# Symmetric LDMOS Doherty amplifier: back-off efficiency and the dip between its peaks

## Question

Two identical LDMOS transistors, the main and the peaking device, form a Doherty amplifier. They are modelled as ideal class B current sources under these premises.

1. **Currents.** While a transistor is driven, its drain current is $I_{\rm pk}\cos\theta$ for $|\theta|\le\pi/2$ and zero for the rest of the cycle. The angle $\theta=\omega t$ is counted from the crest of that transistor's own current. The gate drive sets $I_{\rm pk}$, whatever the drain voltage. An undriven transistor is an open circuit.
2. **Drain voltages.** Both drains are fed from the supply $V_D$ through ideal chokes, which pass direct current alone. All harmonics are shorted at each drain, so the drain-source voltage is $V_D-v_k(t)$ with $v_k$ sinusoidal of amplitude $V_k$, where $0\le V_k\le V_D$. The index $k$ is $m$ for the main and $p$ for the peaking device.
3. **Network.** A lossless line of characteristic impedance $Z_T$, a quarter wavelength long at the carrier, leads from the main drain to the combining node. The peaking drain and the load resistance $R_L$ sit directly at this node. Capacitors that are shorts at the carrier keep direct current out of the line and the load.
4. **Phase.** The fundamental of the peaking current is in phase with the node voltage.
5. **Drive.** The node voltage has amplitude $V_L=xV_D$ with $0<x\le1$, and full drive is $x=1$. The peaking device is off for $x\le b$, where $0<b<1$. The amplitude $V_m$ reaches $V_D$ at $x=b$. For $b\le x\le1$ the peaking drive holds $v_m$ at the amplitude, and at the phase relative to the main current, that it had at $x=b$.

**Conventions.** Voltages and currents with capital letters are peak amplitudes of the fundamental, so a voltage and a current in phase carry the mean power $VI/2$. Phasors belong to $e^{j\omega t}$. The voltage $v_k$ is the negative of the alternating drain voltage, and the drain current is the negative of the current that enters the network. This double reversal leaves the linear relations of the network and the delivered power unchanged. The efficiency $\eta$ is the load power divided by the power from the drain supply.

Show by two different methods that

$$
\eta(x)=\begin{cases}\dfrac{\pi}{4}\,\dfrac{x}{b}, & 0<x\le b,\\[2ex] \dfrac{\pi}{4}\,\dfrac{x^2}{(1+b)x-b}, & b\le x\le 1,\end{cases}
$$

and that between the two peaks, at $x=b$ and $x=1$, the efficiency dips to

$$
\eta_d=\frac{\pi b}{(1+b)^2}\qquad\text{at}\qquad x_d=\frac{2b}{1+b}.
$$

Evaluate the result for the symmetric amplifier with $V_D=$ 28 V and $R_L=$ 5 Ω, and state what each method assumes.

## Solution, first method: phasors and supply currents

### Step 1: the quarter-wave line

Let $z$ run from the main drain towards the node, and let $\beta$ be the phase constant. On a lossless line the phasors obey

$$
\frac{dV}{dz}=-j\beta Z_T\,I,\qquad \frac{dI}{dz}=-\frac{j\beta}{Z_T}\,V .
$$

The solution that starts with $V_m$ and $I_m$ at $z=0$ is

$$
V(z)=V_m\cos\beta z-jZ_TI_m\sin\beta z,\qquad
I(z)=I_m\cos\beta z-j\frac{V_m}{Z_T}\sin\beta z .
$$

At the node $\beta z=\pi/2$. The node voltage and the current that leaves the line are therefore

$$
V_{\rm node}=-jZ_TI_m,\qquad I_{\rm line}=-j\frac{V_m}{Z_T}.
$$

Take $I_m$ real and positive. The first relation gives $V_L=Z_TI_m$ for the amplitudes, and it puts the node voltage a quarter cycle behind the main current. By premise 4 the peaking current then has the phasor $-jI_p$.

### Step 2: the two fundamental currents

The load current is the sum of the line current and the peaking current. After division by $-j$ this reads

$$
\frac{xV_D}{R_L}=\frac{V_m}{Z_T}+I_p .
$$

All other terms are real, so $V_m$ is real too.

**Below the transition** $I_p=0$, which gives $V_m=xV_DZ_T/R_L$. The main voltage must reach $V_D$ at $x=b$, and this fixes the line:

$$
Z_T=\frac{R_L}{b},\qquad V_m=\frac{x}{b}V_D .
$$

**Above the transition** $V_m=V_D$, and the current balance gives the peaking current. The main current follows from $V_L=Z_TI_m$ in both ranges:

$$
I_m=\frac{bx\,V_D}{R_L}\quad(0<x\le1),\qquad
I_p=\frac{(x-b)\,V_D}{R_L}\quad(b\le x\le1).
$$

The resistance that the main device sees is $V_m/I_m$. It equals $R_L/b^2$ up to the transition and $R_L/(bx)$ above it, so it falls as the peaking device takes up current.

### Step 3: from fundamental to direct current

For the half-cosine current the mean value and the fundamental amplitude are

$$
I_{\rm dc}=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}I_{\rm pk}\cos\theta\,d\theta=\frac{I_{\rm pk}}{\pi},\qquad
I_1=\frac1\pi\int_{-\pi/2}^{\pi/2}I_{\rm pk}\cos^2\theta\,d\theta=\frac{I_{\rm pk}}{2}.
$$

Hence $I_{\rm dc}=(2/\pi)I_1$ for each device, and the supply delivers

$$
P_S=\frac{2}{\pi}V_D\,(I_m+I_p)=\frac{2}{\pi}\frac{V_D^2}{R_L}\times
\begin{cases} bx, & x\le b,\\ (1+b)x-b, & x\ge b.\end{cases}
$$

### Step 4: the efficiency

The load power is $P_L=x^2V_D^2/(2R_L)$. The ratio $P_L/P_S$ has the prefactor $\tfrac12\cdot\tfrac{\pi}{2}=\tfrac{\pi}{4}$, and so

$$
\eta=\frac{\pi}{4}\frac{x}{b}\quad(x\le b),\qquad
\eta=\frac{\pi}{4}\frac{x^2}{(1+b)x-b}\quad(x\ge b).
$$

At $x=b$ the second denominator is $b^2$, and at $x=1$ it is 1. Both points give $\eta=\pi/4$.

### Step 5: the dip

For $b\le x\le1$ the quotient rule yields

$$
\frac{d\eta}{dx}=\frac{\pi}{4}\,\frac{2x[(1+b)x-b]-(1+b)x^2}{[(1+b)x-b]^2}
=\frac{\pi}{4}\,\frac{x\,[(1+b)x-2b]}{[(1+b)x-b]^2}.
$$

The denominator is positive because $(1+b)x-b\ge b^2>0$. The slope is thus negative for $x<x_d$ and positive for $x>x_d$, with $x_d=2b/(1+b)$. This point lies inside the interval, since

$$
x_d-b=\frac{b(1-b)}{1+b}>0,\qquad 1-x_d=\frac{1-b}{1+b}>0 .
$$

It is therefore the minimum over $b\le x\le1$. There $(1+b)x_d-b=b$, so

$$
\eta_d=\frac{\pi}{4}\cdot\frac{1}{b}\cdot\frac{4b^2}{(1+b)^2}=\frac{\pi b}{(1+b)^2}.
$$

Relative to the peaks, the loss of efficiency is

$$
1-\frac{\eta_d}{\pi/4}=1-\frac{4b}{(1+b)^2}=\left(\frac{1-b}{1+b}\right)^2 .
$$

### Step 6: the symmetric amplifier

Symmetric means that both devices carry the same fundamental current at full drive. Step 2 gives $I_m=bV_D/R_L$ and $I_p=(1-b)V_D/R_L$ at $x=1$. Equality requires $b=\tfrac12$.

The load power varies as $x^2$, so the back-off from full power is $-20\log_{10}x$ in decibels. The first peak lies at 6.02 dB. The dip lies at $x_d=\tfrac23$, which is 3.52 dB of back-off.

The line needs $Z_T=2R_L=$ 10 Ω. The main device sees 20 Ω up to the transition and 10 Ω at full drive. The formulas of steps 2 to 4 give the following values.

| $x$ | Back-off (dB) | $V_m$ (V) | $I_m$ (A) | $I_p$ (A) | $P_L$ (W) | $P_S$ (W) | $\eta$ (%) |
|---|---|---|---|---|---|---|---|
| 1/4 | 12.0 | 14 | 0.700 | 0 | 4.90 | 12.5 | 39.3 |
| 1/2 | 6.02 | 28 | 1.40 | 0 | 19.6 | 25.0 | 78.5 |
| 2/3 | 3.52 | 28 | 1.87 | 0.933 | 34.8 | 49.9 | 69.8 |
| 1 | 0 | 28 | 2.80 | 2.80 | 78.4 | 99.8 | 78.5 |

The dip is 8.73 percentage points below the peaks. In relative terms the loss is $(1/3)^2=1/9$ of the peak efficiency.

The relative node amplitude $x$ is varied in the plot of the efficiency $\eta$, with the transition held at $b=1/2$ for the symmetric amplifier and at $b=3/4$ for comparison. Each curve rises linearly to its first peak at $x=b$, dips, and returns to the same height $\pi/4$ at full drive. The dip is deeper for $b=1/2$, where the first peak lies further from full drive.

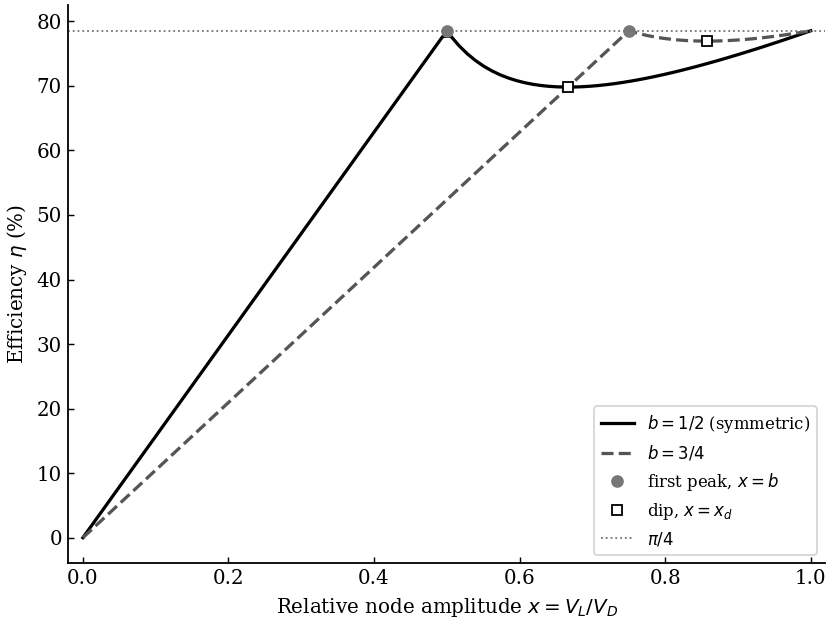

## Solution, second method: travelling waves and heat balance

This method starts again from the premises. It finds what share of the load power each transistor supplies, and how much heat each one produces per watt supplied. 

### Step 1: the line in the time domain

At the main drain, write the voltage as a forward wave plus a backward wave, $v_m(t)=f(t)+g(t)$. With $i_m$ the fundamental of the main current,

$$
Z_T\,i_m(t)=f(t)-g(t).
$$

The line delays each wave by a quarter period $\tau$. At the node the forward wave is $f(t-\tau)$, and the backward wave, which has yet to reach the drain, is $g(t+\tau)$. The node voltage and the current leaving the line are

$$
v_L(t)=f(t-\tau)+g(t+\tau),\qquad Z_T\,i_T(t)=f(t-\tau)-g(t+\tau).
$$

The times $t+\tau$ and $t-\tau$ differ by half a period, over which a sinusoid changes sign. Therefore $g(t+\tau)=-g(t-\tau)$, and

$$
v_L(t)=Z_T\,i_m(t-\tau),\qquad i_T(t)=\frac{v_m(t-\tau)}{Z_T}.
$$

The second relation says that a fixed main voltage delivers a fixed current $I_T=V_m/Z_T$ to the node.

The two relations together settle the phase. For $x\le b$ the line alone feeds the resistive load, so $i_T$ is in phase with $v_L$. Hence $v_m$ is in phase with $i_m$, and premise 5 keeps it so for $x\ge b$. Then $i_T$ stays in phase with $v_L$ in that range as well.

### Step 2: shares of the load power

The load current has amplitude $xV_D/R_L$. At the transition all of it comes through the line while $V_m=V_D$, so

$$
\frac{bV_D}{R_L}=\frac{V_D}{Z_T}\quad\Longrightarrow\quad Z_T=\frac{R_L}{b}.
$$

The line current, the peaking current and the load current share one phase and meet at one voltage. Power shares at the node are thus current shares. The line is lossless, so the power that leaves it is the power that the main device supplies. For $x\ge b$ the shares of the main and the peaking device are

$$
s_m=\frac{V_D/Z_T}{xV_D/R_L}=\frac{b}{x},\qquad s_p=1-\frac{b}{x}.
$$

For $x\le b$ the shares are $s_m=1$ and $s_p=0$. The line current then equals the load current, which gives $V_m=Z_T\,xV_D/R_L=xV_D/b$.

### Step 3: heat per watt supplied

A conducting transistor has the drain voltage $V_D-V_k\cos\theta$ and the current $I_{\rm pk}\cos\theta$. Its mean heat is

$$
Q_k=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}(V_D-V_k\cos\theta)\,I_{\rm pk}\cos\theta\,d\theta
=I_{\rm pk}\left(\frac{V_D}{\pi}-\frac{V_k}{4}\right).
$$

The mean power that it delivers to the network is

$$
P_k=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}V_k\cos\theta\;I_{\rm pk}\cos\theta\,d\theta=\frac{I_{\rm pk}V_k}{4}.
$$

The peak current cancels in the ratio:

$$
\frac{Q_k}{P_k}=\frac{4}{\pi}\frac{V_D}{V_k}-1 .
$$

The heat per watt thus depends on the voltage swing alone, and it falls as the swing grows.

### Step 4: the heat balance

By energy conservation the supply provides the load power and the heat. With $P_k=s_kP_L$, and the sum taken over the devices that conduct,

$$
\frac1\eta=\frac{P_L+\sum_kQ_k}{P_L}=1+\sum_k s_k\left(\frac4\pi\frac{V_D}{V_k}-1\right)=\frac{4}{\pi}\sum_k s_k\frac{V_D}{V_k},
$$

because the shares add up to 1.

**Below the transition** the main device alone contributes, with $V_D/V_m=b/x$. This gives $1/\eta=(4/\pi)(b/x)$, which is

$$
\eta=\frac{\pi}{4}\frac{x}{b}.
$$

**Above the transition** the main device has $V_m=V_D$. The peaking device sits at the node and has $V_p=xV_D$. Hence

$$
\frac1\eta=\frac4\pi\left[\frac bx+\left(1-\frac bx\right)\frac1x\right]
=\frac4\pi\,\frac{(1+b)x-b}{x^2},
$$

and the reciprocal is the stated second branch.

### Step 5: the dip without a derivative

Put $u=1/x$, which runs from 1 at full drive to $1/b$ at the transition. The inverse efficiency is then a parabola in $u$, and completing the square gives

$$
\frac{\pi}{4\eta}=(1+b)u-bu^2=\frac{(1+b)^2}{4b}-b\left(u-\frac{1+b}{2b}\right)^2 .
$$

The greatest value of $1/\eta$ is reached where the square vanishes, at

$$
u_d=\frac{1+b}{2b}=\frac12\left(1+\frac1b\right).
$$

This is the midpoint of the interval for $u$, so it lies inside the range. Inverting both quantities gives

$$
x_d=\frac{2b}{1+b},\qquad \eta_d=\frac\pi4\cdot\frac{4b}{(1+b)^2}=\frac{\pi b}{(1+b)^2}.
$$

The dip therefore sits at the harmonic mean of the two peak positions $b$ and 1. The parabola is symmetric about its midpoint and equals 1 at both ends, which makes the two peaks equally high.

### Step 6: where the heat arises at the dip

In the symmetric amplifier $b=\tfrac12$ and $x_d=\tfrac23$, so the shares are $s_m=\tfrac34$ and $s_p=\tfrac14$. The load receives 34.8 W. The heat ratios of step 3 give

$$
Q_m=\frac34P_L\left(\frac4\pi-1\right),\qquad Q_p=\frac14P_L\left(\frac6\pi-1\right).
$$

The main device turns 7.14 W into heat, and the peaking device 7.93 W. The peaking device supplies a quarter of the load power but produces more than half of the heat, because its voltage swing is two thirds of $V_D$. The efficiency is

$$
\eta_d=\frac{P_L}{P_L+Q_m+Q_p}=\frac{2\pi}{9},
$$

or 69.8 %.

## What each method assumes

**Both methods** use premises 1 to 5: half-cosine currents, a drain voltage that can swing down to zero, equal supplies, a lossless quarter-wave line, a resistive load and aligned phases. Both hold at the carrier frequency for which the line is a quarter wavelength long. The formulas need $0<b<1$, and the symmetry of the devices enters through $b=\tfrac12$ alone. Gate drive power is outside the definition of $\eta$.

**The first method** assumes the phasor equations of the line and a known ratio of direct to fundamental current. The drain voltage enters through its fundamental amplitude, and its waveform during conduction is never integrated. If the ratios were $\kappa_m$ and $\kappa_p$ instead of $2/\pi$, with the fundamental currents unchanged, step 3 would give, for $x\ge b$,

$$
\eta=\frac{x^2}{2\,[\kappa_m bx+\kappa_p(x-b)]}.
$$

The stated branch is the case $\kappa_m=\kappa_p=2/\pi$, which the half-cosine shape of premise 1 ensures at every level above the transition.

**The second method** assumes sinusoidal waves on the line, energy conservation, and the full waveforms of drain voltage and current during conduction. The shorted harmonics enter directly, since they make the drain voltage in the heat integral sinusoidal. The size of the peaking current is not needed, because the share $s_p$ follows from the fixed line current and the load current.